# Optimum illumination tilt and the two-beam resolution limit

A periodic mask is lit by a tilted plane wave. Two diffraction orders that reach the wafer at equal and opposite angles form lines whose intensity does not change with focus. For lines of pitch $p$ this requires

$$n\sin\theta=\frac{\lambda}{2p},\qquad \sigma=\frac{\lambda}{2p\,\mathrm{NA}},$$

and the smallest pitch that can be imaged is

$$p_{\min}=\frac{\lambda}{2\,\mathrm{NA}},$$

half the limit $\lambda/\mathrm{NA}$ of on-axis coherent illumination. This guide derives the result twice, first by adding plane waves, then by solving a differential equation over one period. At each **Predict** prompt, write down an answer before reading on.

## Conventions and the working example

- $\lambda$ is the vacuum wavelength and $k_0=2\pi/\lambda$.
- $n$ is the real refractive index of the immersion fluid, and $\theta$ is the angle to the optical axis in that fluid.
- All lengths and transverse wavenumbers are quoted at wafer scale, so the reduction ratio of the lens is already included.
- The lines run along $y$, their pitch is measured along $x$, and $z$ is the distance from best focus along the axis.
- The electric field points along $y$. One scalar $E(x,z)$, with time factor $e^{-i\omega t}$, then describes it, and the intensity is $|E|^2$ up to a constant.
- The tilt coordinate is $s=n\sin\theta$, taken with its sign. A plane wave with tilt $s$ has transverse wavenumber $k_0s$.
- The lens passes $|s|\le\mathrm{NA}$, with $\mathrm{NA}<n$. The normalised tilt is $\sigma=s/\mathrm{NA}$, so the pupil edge lies at $|\sigma|=1$.

The illumination tilt is the value of $s$ at which the undiffracted light, the zeroth order, arrives at the wafer.

The example is an array of DRAM lines with pitch 80 nm, printed at $\lambda=$ 193 nm with $\mathrm{NA}=$ 1.35. The fluid in this model has an assumed index $n=$ 1.44.

## Route 1: add the plane waves

### Step 1. Locate the orders

A mask of period $p$ changes the transverse wavenumber of the incident wave by integer multiples of $2\pi/p$. Dividing by $k_0$ gives the spacing of the orders in the tilt coordinate:

$$g=\frac{2\pi/p}{k_0}=\frac{\lambda}{p}.$$

With the zeroth order at $s>0$, the first order on the side of the axis lies at $s-g$. In the example $g=$ 2.41.

**Predict.** The illumination is on axis, $s=0$. Do the first orders of the example enter the lens?

They lie at $\pm g$, and $g$ is larger than the NA. The zeroth order passes alone. A single plane wave has constant modulus, so the wafer receives uniform light and no lines.

### Step 2. Write the two-beam field

Now let the tilt be such that the orders at $s$ and $s-g$ pass and all others are blocked. A plane wave of tilt $s$ in the fluid has axial wavenumber

$$\beta(s)=k_0\sqrt{n^2-s^2}.$$

Let $a_0$ and $a_1$ be the nonzero complex amplitudes of the two orders. The field is

$$E=a_0e^{i[k_0sx+\beta(s)z]}+a_1e^{i[k_0(s-g)x+\beta(s-g)z]}.$$

Multiply by the complex conjugate. The cross term contains the difference of the two phases, and $k_0g=2\pi/p$, so

$$|E|^2=|a_0|^2+|a_1|^2+2|a_0||a_1|\cos\!\left(\frac{2\pi x}{p}+\Delta\beta\,z+\varphi\right),$$

where $\Delta\beta=\beta(s)-\beta(s-g)$ and $\varphi=\arg(a_0a_1^*)$.

**Predict.** With this single tilted beam, does defocus blur the lines or move them?

It moves them. The amplitude of the cosine contains no $z$. A line of constant phase satisfies $2\pi x/p+\Delta\beta\,z=\text{const}$, so the pattern shifts by

$$\Delta x=-\frac{p\,\Delta\beta}{2\pi}\,z.$$

### Step 3. Remove the focus dependence

The intensity is independent of $z$ if and only if $\Delta\beta=0$. Both axial wavenumbers are positive, so they are equal if and only if their squares are equal:

$$n^2-s^2=n^2-(s-g)^2\quad\Longleftrightarrow\quad g(2s-g)=0.$$

Since $g\neq0$,

$$s=\frac g2=\frac{\lambda}{2p}.$$

The first order then lies at $s-g=-g/2$. The two orders straddle the axis symmetrically. Division by the NA gives $\sigma=\lambda/(2p\,\mathrm{NA})$.

**Predict.** Will a change of immersion index, at fixed $\lambda$ and $p$, change the optimum $\sigma$ for a lens of given NA?

It will not, because $n^2$ cancelled. The index does enter the angle, through $\sin\theta=\lambda/(2pn)$.

For the example the optimum is $\sigma=$ 0.894. With the assumed index, the corresponding angle in the fluid is 56.9 degrees.

### Step 4. Find the smallest pitch

Any nonuniform image needs at least two orders in the pupil. Two different orders are separated by at least $g$, and the pupil has total width $2\,\mathrm{NA}$. Hence

$$\frac{\lambda}{p}\le2\,\mathrm{NA}\quad\Longrightarrow\quad p\ge\frac{\lambda}{2\,\mathrm{NA}}.$$

The bound is reached with the orders at the two pupil edges, $s=\mathrm{NA}$ and $s-g=-\mathrm{NA}$. This is the symmetric arrangement of Step 3 with $\sigma=1$.

For on-axis illumination the zeroth order sits at the pupil centre. Its nearest neighbours lie at $\pm g$ and must satisfy $g\le\mathrm{NA}$, which gives $p\ge\lambda/\mathrm{NA}$. The tilt has halved the smallest pitch.

| Illumination | Smallest pitch | Value in the example |
|---|---|---|
| On axis | $\lambda/\mathrm{NA}$ | 143 nm |
| Tilted, two beams | $\lambda/(2\,\mathrm{NA})$ | 71.5 nm |

The pitch of the example lies between the two limits: tilted light can form the lines and on-axis light cannot.

### Step 5. Find the tilts that form an image

**Predict.** For the example, which range of $\sigma$ lets both orders through, and where in that range does the optimum lie?

The zeroth order needs $s\le\mathrm{NA}$, and the first order needs $s-g\ge-\mathrm{NA}$. Together,

$$\frac{\lambda}{p\,\mathrm{NA}}-1\le\sigma\le1.$$

The midpoint of this interval is $\lambda/(2p\,\mathrm{NA})$, the optimum itself. The range for the example runs from 0.787 to 1. Its width, $2-\lambda/(p\,\mathrm{NA})$, shrinks to zero at the smallest pitch.

Which tilts form lines at a given pitch, and where among them does the optimum lie? The plot shows the two limits of $\sigma$ and the optimum midway between them against the pitch, for $\lambda=$ 193 nm and $\mathrm{NA}=$ 1.35. The limits meet at the pupil edge at the smallest pitch, 71.5 nm, and they move apart as the pitch grows, until the lower one reaches $\sigma=0$ at the on-axis limit of 143 nm.

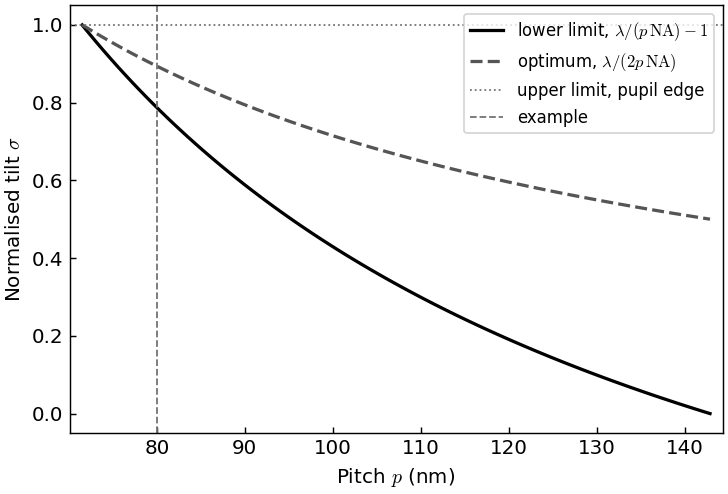

## What a wrong tilt costs

Take two mutually incoherent source points of equal strength at $+s$ and $-s$. Let the mask be mirror-symmetric about $x=0$, and let $a_0$ and $a_1$ be real with equal sign. The image from $-s$ is the mirror image of the one from $+s$. The intensities add, and their oscillating parts give

$$\cos\!\left(\frac{2\pi x}{p}+\Delta\beta z\right)+\cos\!\left(\frac{2\pi x}{p}-\Delta\beta z\right)=2\cos\!\left(\frac{2\pi x}{p}\right)\cos(\Delta\beta z).$$

The two patterns slide in opposite directions, and their sum loses modulation. Relative to best focus, the modulation is multiplied by

$$C(z)=\cos(\Delta\beta z).$$

Set $\sigma=$ 0.80 in the example, inside the permitted range but below the optimum, and defocus by 50 nm.

**Predict.** Which order now travels at the steeper angle to the axis, and what sign has $\Delta\beta$?

The zeroth order has moved towards the axis and the first order away from it. The first order is steeper, so its axial wavenumber is smaller and $\Delta\beta>0$. The pattern from the source point at $+s$ shifts by 8.43 nm towards negative $x$, and its mirror partner shifts equally far the other way. The modulation factor is $C=$ 0.789. At the optimum tilt, $C=1$ for every $z$.

For a small tilt error $\varepsilon=s-g/2$, expansion of the two square roots to first order gives

$$\Delta\beta\simeq-\frac{2\pi}{p}\,\frac{\varepsilon}{\sqrt{n^2-\lambda^2/(4p^2)}}.$$

The sign agrees with the prediction: a tilt below the optimum has $\varepsilon<0$ and $\Delta\beta>0$.

## Route 2: solve for a profile that keeps its shape

This route begins with a wave equation and a condition on one period. It asks which modulated profile can travel along $z$ unchanged.

### Step 1. State the equation and the period condition

In the fluid the field obeys the Helmholtz equation

$$\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}+n^2k_0^2E=0.$$

Let the illumination have transverse wavenumber $\kappa=k_0s$. A translation by $p$ leaves the mask unchanged and multiplies the incident wave by $e^{i\kappa p}$. For a linear lens whose response is the same at every point of the field, the image inherits this factor:

$$E(x+p,z)=e^{i\kappa p}E(x,z).$$

A profile that keeps its shape has the form $E=f(x)e^{i\beta z}$ with real $\beta$. Its intensity $|f|^2$ contains no $z$. Substitution gives

$$f''+q^2f=0,\qquad q^2=n^2k_0^2-\beta^2,$$

with $q\ge0$ for the fields that the lens delivers.

### Step 2. Carry the solution across one period

For $q>0$, the values of $f$ and $f'$ at $x+p$ follow from those at $x$:

$$\begin{pmatrix}f\\f'\end{pmatrix}_{x+p}=M\begin{pmatrix}f\\f'\end{pmatrix}_{x},\qquad
M=\begin{pmatrix}\cos qp&\dfrac{\sin qp}{q}\\ -q\sin qp&\cos qp\end{pmatrix}.$$

The period condition says that $e^{i\kappa p}$ is an eigenvalue of $M$. Since $\det M=1$, the other eigenvalue is $e^{-i\kappa p}$. The trace is the sum of both, so

$$\cos qp=\cos\kappa p.$$

**Predict.** Suppose the two eigenvalues of $M$ differ. Can the profile contain lines?

It cannot. The eigenvalues of $M$ are $e^{iqp}$ and $e^{-iqp}$, and their solutions are $e^{iqx}$ and $e^{-iqx}$. If the eigenvalues differ, the period condition selects one of these exponentials, whose modulus is constant. For $q=0$ the solutions are $1$ and $x$; the period condition admits the constant alone, and the intensity is again uniform.

### Step 3. Demand lines of pitch $p$

A modulated profile therefore needs $q>0$ and equal eigenvalues:

$$e^{iqp}=e^{-iqp}\quad\Longrightarrow\quad qp=m\pi,\qquad m=1,2,3,\ldots$$

The profile is then $f=ae^{iqx}+be^{-iqx}$, with intensity

$$|f|^2=|a|^2+|b|^2+2\,\mathrm{Re}\left(ab^*e^{2iqx}\right).$$

For nonzero $a$ and $b$ its smallest period is $\pi/q=p/m$.

**Predict.** Which $m$ gives lines of pitch $p$, and what does $M$ become?

The answer is $m=1$, so $q=\pi/p$ and $M$ is minus the identity matrix. Every solution changes sign over one pitch, while its intensity repeats. The period condition becomes $e^{i\kappa p}=-1$, so $\kappa$ is an odd multiple of $\pi/p$.

The zeroth order has transverse wavenumber $\kappa$. If it is present in the image, it must be one of the two exponentials in $f$, and therefore

$$|\kappa|=q=\frac{\pi}{p}.$$

With $\kappa=k_0n\sin\theta$ and a positive tilt,

$$n\sin\theta=\frac{\pi}{pk_0}=\frac{\lambda}{2p}.$$

This is the optimum tilt of Route 1.

### Step 4. Find the smallest pitch from the allowed wavenumbers

Now drop the demand for a fixed profile and consider any image at a given tilt. It is a sum of exponential solutions that obey the period condition, each with $q\le k_0\mathrm{NA}$. One such solution gives uniform intensity, so lines need at least two.

Let $\psi$ be the phase $\kappa p$ brought into the interval $-\pi\le\psi\le\pi$ by adding a multiple of $2\pi$. The solutions of $\cos qp=\cos\psi$, in ascending order, begin with

$$q_1p=|\psi|,\qquad q_2p=2\pi-|\psi|.$$

**Predict.** Which value of $\psi$ makes the second wavenumber as small as possible?

The second wavenumber falls as $|\psi|$ grows, and its minimum lies at $|\psi|=\pi$. There $q_1=q_2=\pi/p$. The lens must pass $q_2$, so

$$\frac{\pi}{p}\le q_2\le\frac{2\pi\,\mathrm{NA}}{\lambda}\quad\Longrightarrow\quad p\ge\frac{\lambda}{2\,\mathrm{NA}}.$$

On-axis illumination has $\psi=0$, hence $q_1=0$ and $q_2=2\pi/p$. The same requirement then gives $p\ge\lambda/\mathrm{NA}$. The factor of two between the limits is the ratio of the second wavenumbers at $\psi=0$ and $|\psi|=\pi$.

The tilt that minimises $q_2$ also makes $q_1$ and $q_2$ equal. Equal $q$ means equal $\beta$, so the condition for the smallest pitch and the condition for focus independence coincide.

## What each route assumes

**Both routes** use:

- monochromatic light from one source point, with the electric field along the lines;
- an infinitely long periodic pattern;
- a homogeneous, lossless fluid with $\mathrm{NA}<n$;
- a pupil that passes $|s|\le\mathrm{NA}$ and blocks the rest.

The smallest pitch also holds for an extended incoherent source. Its image is the sum of the images from its points, and below $\lambda/(2\,\mathrm{NA})$ each of these is uniform.

**Route 1** assumes that two neighbouring orders pass with nonzero amplitudes. It demands a constant intensity and leaves the phase of the field free. Fixed phase errors of the two orders enter through $\varphi$; they displace the lines but leave the optimum tilt unchanged.

**Route 2** does not fix the number of orders in advance. It assumes a lens response that is the same across the field, and it demands that the whole profile, phase included, be preserved up to the factor $e^{i\beta z}$. To select $|\kappa|=\pi/p$ among the odd multiples, it assumes that the zeroth order is present.

**Predict.** At the optimum tilt, how large may the pitch be before a third order enters?

The orders lie at odd multiples of $\lambda/(2p)$. The next pair, at $\pm3\lambda/(2p)$, is blocked if $3\lambda/(2p)>\mathrm{NA}$. The two-beam image at optimum tilt therefore covers

$$\frac{\lambda}{2\,\mathrm{NA}}\le p<\frac{3\lambda}{2\,\mathrm{NA}}.$$

In the example these bounds are 71.5 nm and 214 nm.

## Check your understanding

**1. A second pitch.** Keep the source points at the optimum for 80 nm and print lines of pitch 100 nm, with the same mask symmetry and real amplitudes. Is the image still independent of focus?

*Answer.* It is not. The order spacing is now $\lambda/p_2$, where $p_2$ is the new pitch, while the zeroth order has stayed in place. The first order lies closer to the axis than the zeroth, so $\Delta\beta\neq0$. At a defocus of 50 nm the modulation factor is 0.734. The optimum for the new pitch is $\sigma=$ 0.715.

**2. The half-pitch factor.** Write the half-pitch as $p/2=k_1\lambda/\mathrm{NA}$. What is the smallest $k_1$, and what is its value for the example?

*Answer.* Inserting $p_{\min}$ gives $k_1=1/4$. The example has $k_1=p\,\mathrm{NA}/(2\lambda)=$ 0.280. Since $\sigma=1/(4k_1)$ at the optimum, the optimum tilt reaches the pupil edge when $k_1$ reaches its smallest value.